Worked problem: the chain form of a flat band and the time limit of a finite bath

Problem

An Anderson impurity with level E_d and repulsion U is coupled to a continuum of bath levels. In the star form, where each bath level couples directly to the impurity, the Hamiltonian is

H = E_d Σ_σ n_σ + U n_↑ n_↓ + H_bath + H_hyb,
H_bath = Σ_σ ∫dω ω c_σ†(ω) c_σ(ω),
H_hyb = Σ_σ ∫dω √ρ(ω) [d_σ† c_σ(ω) + c_σ†(ω) d_σ].   (1)

Here n_σ = d_σ† d_σ, and ω is an energy measured from the band centre. The anticommutator of c_σ(ω) and c_σ†(ω′) is δ(ω − ω′). The hybridization function is defined by Δ(z) = ∫dω ρ(ω)/(z − ω), so that ρ(ω) = −Im Δ(ω + i0)/π. Its retarded form in time is

Δ(t) = ∫ dω/(2πħ) exp(−iωt/ħ) Δ(ω + i0) = −(i/ħ) θ(t) ∫dω ρ(ω) exp(−iωt/ħ),   (2)

where θ is the unit step function. The band is flat:

ρ(ω) = Γ/π for |ω| ≤ D, and ρ(ω) = 0 otherwise.

The model has an assumed half width D = 1 eV and an assumed hybridization strength Γ = 0.1 eV. The full width is W = 2D = 2 eV, and ħ = 0.6582 eV fs.

The error of a finite bath is defined as the difference between Δ(t) of the continuum and Δ(t) of that bath, divided by Δ(0⁺) of the continuum. The tolerance on its magnitude is ε = 0.001. This measure concerns the retarded function (2), which contains neither E_d, nor U, nor the occupation of the bath, so these need no values.

(a) Transform the bath into a chain with nearest-neighbour hopping. Find the coupling of the impurity to the chain, the site energies and the hoppings.

(b) Keep the first N sites. Show that the resulting bath is the N-point Gauss quadrature of ρ and reproduces 2N of its moments. For N = 12, find the levels and couplings of the equivalent star and the error of the first moment that is not reproduced.

(c) Derive a bound on the error of Δ(t), and from it the time limit t_max of the N-site chain. For N = 12, evaluate t_max, compare the bound with the error itself, and find how long the tolerance is met.

(d) Find a chain length that guarantees the tolerance up to t* = 20 fs.

(e) Find a lower limit on the number of levels that any finite bath needs for the same task.

Solution

(a) From the star to the chain

The transformation acts in the same way on both spins, so the spin index is dropped. Let ρ be any non-negative, integrable weight on a bounded interval. Define its total weight and the normalized average of a function g by

V₀² = ∫dω ρ(ω),   ⟨g⟩ = (1/V₀²) ∫dω ρ(ω) g(ω).

Let p_n(ω), n = 0, 1, 2, …, be the real polynomials of degree n with positive leading coefficient that satisfy ⟨p_m p_n⟩ = δ_mn. In particular p_0 = 1. Introduce the operators

f_n = (1/V₀) ∫dω √ρ(ω) p_n(ω) c(ω).   (3)

The anticommutator of f_m and f_n† is ⟨p_m p_n⟩ = δ_mn, so these are canonical fermions. By the Weierstrass theorem the polynomials are complete on a bounded interval. Wherever ρ > 0, the inverse of (3) is therefore

c(ω) = [√ρ(ω)/V₀] Σ_n p_n(ω) f_n.

Insert this into (1). In H_hyb the coefficient of d† f_n is V₀⟨p_n⟩ = V₀⟨p_0 p_n⟩ = V₀ δ_n0, so the impurity couples to f_0 alone. In H_bath the coefficient of f_m† f_n is the real symmetric matrix

h_mn = ⟨p_m ω p_n⟩.

The polynomial ωp_n has degree n + 1 and is orthogonal to every p_m with m > n + 1. By symmetry h_mn also vanishes for n > m + 1, so h is tridiagonal. Write a_n = h_nn and b_n = h_(n−1,n). The expansion of ωp_n in the orthonormal polynomials then reads

ω p_n = b_(n+1) p_(n+1) + a_n p_n + b_n p_(n−1),   (4)

with b_0 = 0. The Hamiltonian becomes

H_hyb = V₀ (d† f_0 + f_0† d),
H_bath = Σ_(n≥0) a_n f_n† f_n + Σ_(n≥1) b_n (f_(n−1)† f_n + f_n† f_(n−1)).   (5)

The site energies and hoppings of the chain are thus the coefficients of the three-term recurrence (4) of the polynomials orthogonal with weight −Im Δ/π. The operator d has not been transformed, so (5) holds for any E_d and U.

For the flat band put u = ω/D. Then V₀² = 2DΓ/π, and the average is ⟨g⟩ = (1/2) ∫ g du over −1 ≤ u ≤ 1. The Legendre polynomials obey ⟨P_m P_n⟩ = δ_mn/(2n + 1), which gives

p_n = √(2n + 1) P_n(u).

Their recurrence is (2n + 1) u P_n = (n + 1) P_(n+1) + n P_(n−1). Multiplication by D/√(2n + 1) turns it into

ω p_n = D (n + 1) p_(n+1)/√[(2n + 1)(2n + 3)] + D n p_(n−1)/√[(2n − 1)(2n + 1)].

Comparison with (4) yields

a_n = 0,   b_n = D n/√(4n² − 1).   (6)

With the given data,

V₀ = √(2 × 1 eV × 0.1 eV/π) = 0.2523 eV,
b_1 = D/√3 = 0.5774 eV,
b_2 = 2D/√15 = 0.5164 eV,
b_3 = 3D/√35 = 0.5071 eV,
b_4 = 4D/√63 = 0.5040 eV.

As n grows, the hoppings decrease towards D/2 = 0.500 eV. The strength Γ enters through V₀ and does not appear in the hoppings.

(b) Truncation as Gauss quadrature

Keep the sites n = 0, …, N − 1, which amounts to setting b_N = 0. The bath is now described by the upper left N × N block h_N of h.

Form the column vector with components p_0(ω), …, p_(N−1)(ω). By (4), h_N acting on this vector returns ω times the vector, except that the term b_N p_N(ω) is missing from the last component. The vector is therefore an eigenvector whenever p_N(ω) = 0. An orthogonal polynomial of degree N has N simple real zeros inside the interval of its weight, so these zeros ω_1 < … < ω_N make up the whole spectrum of h_N.

Because p_0 = 1, the square of the first component of the normalized eigenvector number k is

w_k = 1/Σ_(n=0…N−1) p_n(ω_k)².   (7)

These numbers are positive, and they add up to 1 because the eigenvectors form an orthonormal basis. In that basis the truncated chain is again a star, now with N levels ω_k and couplings V_k = V₀√w_k. Its hybridization function is

Δ_N(z) = V₀² Σ_k w_k/(z − ω_k).

The truncation has replaced the average ⟨g⟩ by the finite sum

⟨g⟩_N = Σ_k w_k g(ω_k).

To compare the two, write the moments as matrix elements. Repeated use of (4) gives ⟨ω^m⟩ = (h^m)_00, and the spectral decomposition of h_N gives ⟨ω^m⟩_N = (h_N^m)_00. Each matrix element is a sum over paths of m steps that start and end on site 0. A step either stays on site n, with a factor a_n, or crosses the bond between n − 1 and n, with a factor b_n. The two sums differ by the paths that visit site N.

Such a path needs N steps to get there and N steps to return. There is none for m < 2N. For m = 2N there is one, and it crosses each of the first N bonds twice. Hence

⟨ω^m⟩_N = ⟨ω^m⟩ for m = 0, 1, …, 2N − 1,   (8)

⟨ω^(2N)⟩ − ⟨ω^(2N)⟩_N = b_1² b_2² ⋯ b_N².   (9)

By (8) the N-point sum integrates every polynomial of degree up to 2N − 1 exactly. This is the defining property of Gauss quadrature, and it comprises 2N moments, counting the zeroth.

For the flat band the nodes u_k = ω_k/D are the zeros of P_N. At such a zero the Christoffel–Darboux formula reduces the sum in (7) to N P_N′(u_k) P_(N−1)(u_k). The identity (1 − u²) P_N′ = N (P_(N−1) − u P_N) then gives

w_k = (1 − u_k²)/[N P_(N−1)(u_k)]².   (10)

Since each Legendre polynomial has definite parity, the nonzero levels come in pairs ±ω_k with equal weights. Diagonalizing h_N for N = 12 and using (10) gives the six positive levels:

k     ω_k (eV)     w_k     V_k (meV)
7     0.1252     0.1246     89.1
8     0.3678     0.1167     86.2
9     0.5873     0.1016     80.4
10     0.7699     0.0800     71.4
11     0.9041     0.0535     58.3
12     0.9816     0.0236     38.8

The moments of the continuum are ⟨u^m⟩ = 1/(m + 1) for even m and zero for odd m. The twelve levels reproduce them for m = 0, …, 23. By (6) and (9), the moment of order 2N falls short, in units of D^(2N), by

δ_N = Π_(n=1…N) n²/(4n² − 1).

For N = 12 this is δ_12 = 9.18 × 10⁻⁸, a fraction 2.29 × 10⁻⁶ of the continuum value 1/25.

(c) The time limit

Introduce the dimensionless time x = Dt/ħ. For t > 0, equation (2) becomes Δ(t) = −(i/ħ) V₀² s(x), with

s(x) = ⟨exp(−ixu)⟩ = sin(x)/x.

For the truncated chain s is replaced by

s_N(x) = ⟨exp(−ixu)⟩_N = Σ_k w_k cos(x u_k),   (11)

where the sine terms have cancelled between the levels ±ω_k. The error defined in the problem is R_N(x) = s(x) − s_N(x). It does not depend on Γ.

Expand the exponential in powers of x. By (8) all terms below order 2N cancel, and by (9) the first remaining term is

R_N(x) = (−1)^N δ_N x^(2N)/(2N)! + O(x^(2N+2)).

To control the error at finite x, expand instead in the Chebyshev polynomials T_l(cos φ) = cos(lφ), which satisfy |T_l| ≤ 1 throughout the band. The Jacobi–Anger expansion is

exp(−ixu) = J_0(x) + 2 Σ_(l≥1) (−i)^l J_l(x) T_l(u),   (12)

where J_l is the Bessel function of the first kind. Apply both averages to (12). Terms with odd l vanish by symmetry, and terms with l < 2N cancel by (8). What remains is

R_N(x) = 2 Σ_(m≥N) (−1)^m e_m J_(2m)(x),   e_m = ⟨T_(2m)⟩ − ⟨T_(2m)⟩_N.   (13)

The coefficients e_m are bounded as follows. The substitution u = cos φ gives ⟨T_(2m)⟩ = −1/(4m² − 1). The weights w_k are positive with sum 1, and the nodes lie in the band, so |⟨T_(2m)⟩_N| ≤ 1. For m ≥ N, therefore,

|e_m| ≤ 1 + 1/(4N² − 1) = 4N²/(4N² − 1).   (14)

For the Bessel functions start from

J_l(x) = (1/2π) ∫ dφ exp(ix sin φ − ilφ),

taken over one period. The integrand is periodic and entire, so the path may be shifted from φ to φ − iη with any η > 0. On the shifted path the modulus of the integrand is exp(x cos φ sinh η − lη). For x ≥ 0 it follows that

|J_l(x)| ≤ exp(x sinh η − lη).   (15)

Insert (14) and (15) into (13) and sum the geometric series over m:

|R_N(x)| ≤ [8N²/(4N² − 1)] exp(x sinh η − 2Nη)/[1 − exp(−2η)].

The parameter η is still free. The exponent x sinh η − 2Nη vanishes at η = 0, has slope x − 2N there, and is convex for η > 0. It can therefore be made negative if and only if x < 2N. In physical units this condition is t < t_max, with

t_max = 2Nħ/D = 4Nħ/W.   (16)

For 0 < t < t_max the exponent is smallest at cosh η = 2N/x, where x sinh η = 2N tanh η. With this choice,

|R_N| ≤ B_N = [8N²/(4N² − 1)] exp[−2N(η − tanh η)]/[1 − exp(−2η)],
cosh η = t_max/t.   (17)

The function η − tanh η is positive and increasing for η > 0, and this has two consequences. First, B_N increases with t, so its value at one time bounds the error at all earlier times. Second, at any fixed ratio t/t_max < 1 the parameter η is fixed, and the bound falls exponentially with N. In this sense the N-site chain reproduces Δ(t) up to 4Nħ/W.

The time (16) is also a travel time. A uniform chain with the limiting hopping D/2 has the dispersion ω(q) = D cos q, with q the wave number per site, and its largest group velocity is D/ħ sites per unit time. At that velocity the trip over N sites and back takes 2Nħ/D = t_max.

The same limit holds for any non-negative weight on an interval of width W = 2D. Measuring ω from the centre of the interval changes Δ(t) by a phase factor. Equations (8), (12) and (15) still apply, odd l now contribute, and the two averages of T_l differ by at most 2. The sum over all l ≥ 2N gives

|R_N| ≤ 4 exp[−2N(η − tanh η)]/[1 − exp(−η)],

with the same η and the same t_max as in (17).

For the flat band with N = 12,

t_max = 4 × 12 × 0.6582 eV fs/(2 eV) = 15.8 fs.

The following table compares the continuum with the sum (11) over the levels found in (b). The bound (17) is listed for t < t_max.

t (fs)     x     s(x)     s_12(x)     R_12     B_12
8     12.15     -0.03296     -0.03297     3.7 × 10⁻⁶     5.6 × 10⁻⁵
10     15.19     0.03244     0.03210     3.3 × 10⁻⁴     0.0049
12     18.23     -0.03180     -0.04063     0.0088     0.12
14     21.27     0.03105     -0.05880     0.090     1.3
16     24.31     -0.03020     -0.41740     0.39     –
18     27.35     0.02926     -0.62113     0.65     –

In the first four rows the error lies below the bound. In the last two, which are past t_max, the error exceeds the envelope 1/x of the continuum function itself. At t = 18 fs that envelope has fallen to 0.037, whereas |s_12| has revived to 0.62.

Let t_g be the time up to which the bound guarantees the tolerance. Solving B_12 = ε gives η = 1.13, so that

t_g = t_max/cosh η = 9.21 fs = 0.58 t_max.

Solving R_12 = ε with the sum (11), between t_g and t_max, gives x = 16.1. The error itself thus reaches the tolerance at

t = 16.1 × 0.6582 eV fs/(1 eV) = 10.6 fs = 0.67 t_max.

The plot below shows the error |R_12| and its bound B_12 on a logarithmic scale, for D = 1 eV and times up to just below t_max = 15.8 fs. Both rise steeply and almost in parallel, with the bound roughly an order of magnitude above the error. Because the rise is so steep, this margin costs little time: the bound reaches ε = 0.001 at t_g = 9.21 fs, and the error itself at 10.6 fs.

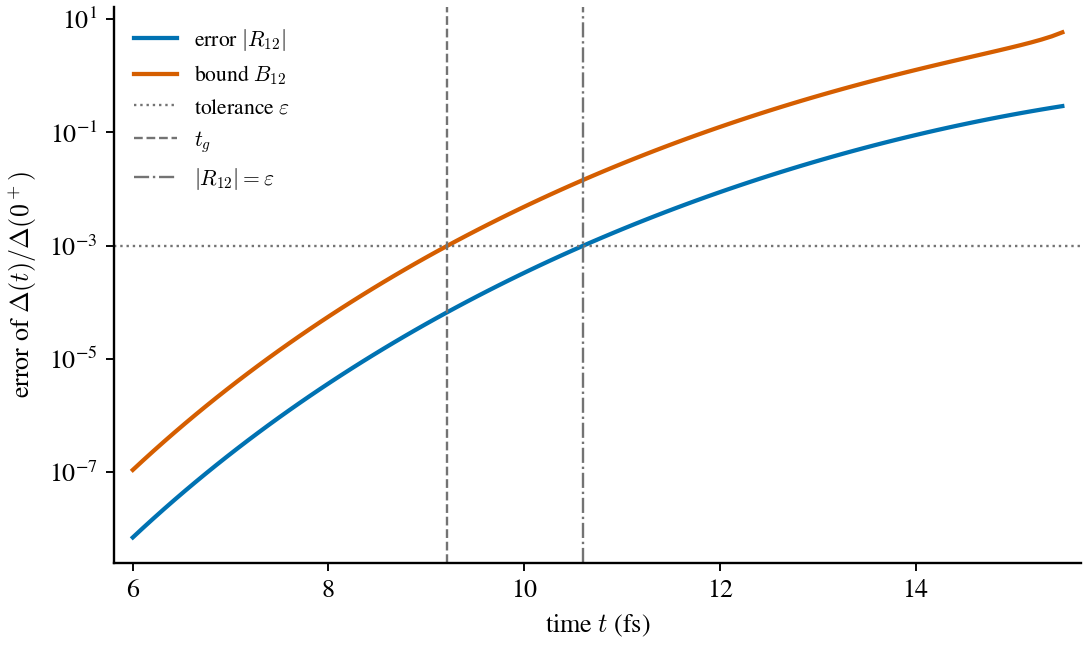

Since B_N tends to zero at every fixed t/t_max < 1, the ratio t_g/t_max tends to 1 as N → ∞ at fixed tolerance. Solving B_N = ε for longer chains gives t_g/t_max = 0.882 at N = 100 and 0.973 at N = 1000.

(d) Chain length for a prescribed time

The target time corresponds to

x* = Dt*/ħ = 1 eV × 20 fs/(0.6582 eV fs) = 30.39.

The condition t_max > t* requires N > x*/2 = 15.2, that is, at least 16 sites. This condition alone does not secure the tolerance. For N = 16 the limit is t_max = 21.1 fs, but (10) and (11) give |R_16(x*)| = 0.17, which exceeds ε.

At fixed x the parameter η increases with N, and each factor in (17) decreases. It is therefore enough to raise N until the bound first drops below ε:

N = 21:   η = 0.849,   B_21 = 0.0032 > ε,
N = 22:   η = 0.914,   B_22 = 5.3 × 10⁻⁴ < ε.

The shortest chain certified by (17) has 22 sites per spin. Because the bound increases with time, the tolerance holds on the whole interval 0 < t ≤ t*. This chain has t_max = 29.0 fs, and the sum (11) over its 22 levels gives |R_22(x*)| = 2.8 × 10⁻⁵, within the bound.

(e) A lower limit for any finite bath

Consider a bath of N levels with arbitrary real energies Dv_k and arbitrary couplings of squared magnitude V₀² g_k, where g_k ≥ 0. Its normalized hybridization is

S(x) = Σ_(k=1…N) g_k exp(−ixv_k).

Sample this function at multiples of π and form the (N + 1) × (N + 1) matrix

M_jl = S((j − l)π),   j, l = 0, …, N.

It factorizes as M = AA†, where A_jk = √g_k exp(−ijπv_k) has N columns. The rank of M is therefore at most N, and there is a nonzero vector y with My = 0.

The same matrix built from the continuum function s(x) = sin(x)/x is the unit matrix, because s(0) = 1 and s vanishes at every other multiple of π. Subtracting the two matrices and acting on y gives

y_j = Σ_l [s((j − l)π) − S((j − l)π)] y_l.

Choose the index j for which |y_j| is largest. The right-hand side has N + 1 terms, so at least one of the brackets must have a magnitude of 1/(N + 1) or more. Reversing the sign of x conjugates both s and S, so negative arguments give nothing new, and

|s(mπ) − S(mπ)| ≥ 1/(N + 1) for at least one m among 0, 1, …, N.   (18)

Whatever its levels and couplings, an N-level bath thus has an error of at least 1/(N + 1) at some time no later than

Nπħ/D = 2πNħ/W = (π/2) t_max.

For a tolerance below 1/(N + 1), no rearrangement of N levels can extend the usable time of the flat band beyond π/2 times the limit (16) of the chain. For N = 12 this ceiling is 24.8 fs.

For the task in (d), x*/π = 9.67. If N ≤ 9, all the sampling times in (18) lie within the required interval, and the error at one of them is at least 1/10, which exceeds ε. Reproducing Δ(t) of this model to 0.001 up to 20 fs therefore needs at least 10 bath levels per spin, and the chain (6) with 22 sites is sufficient.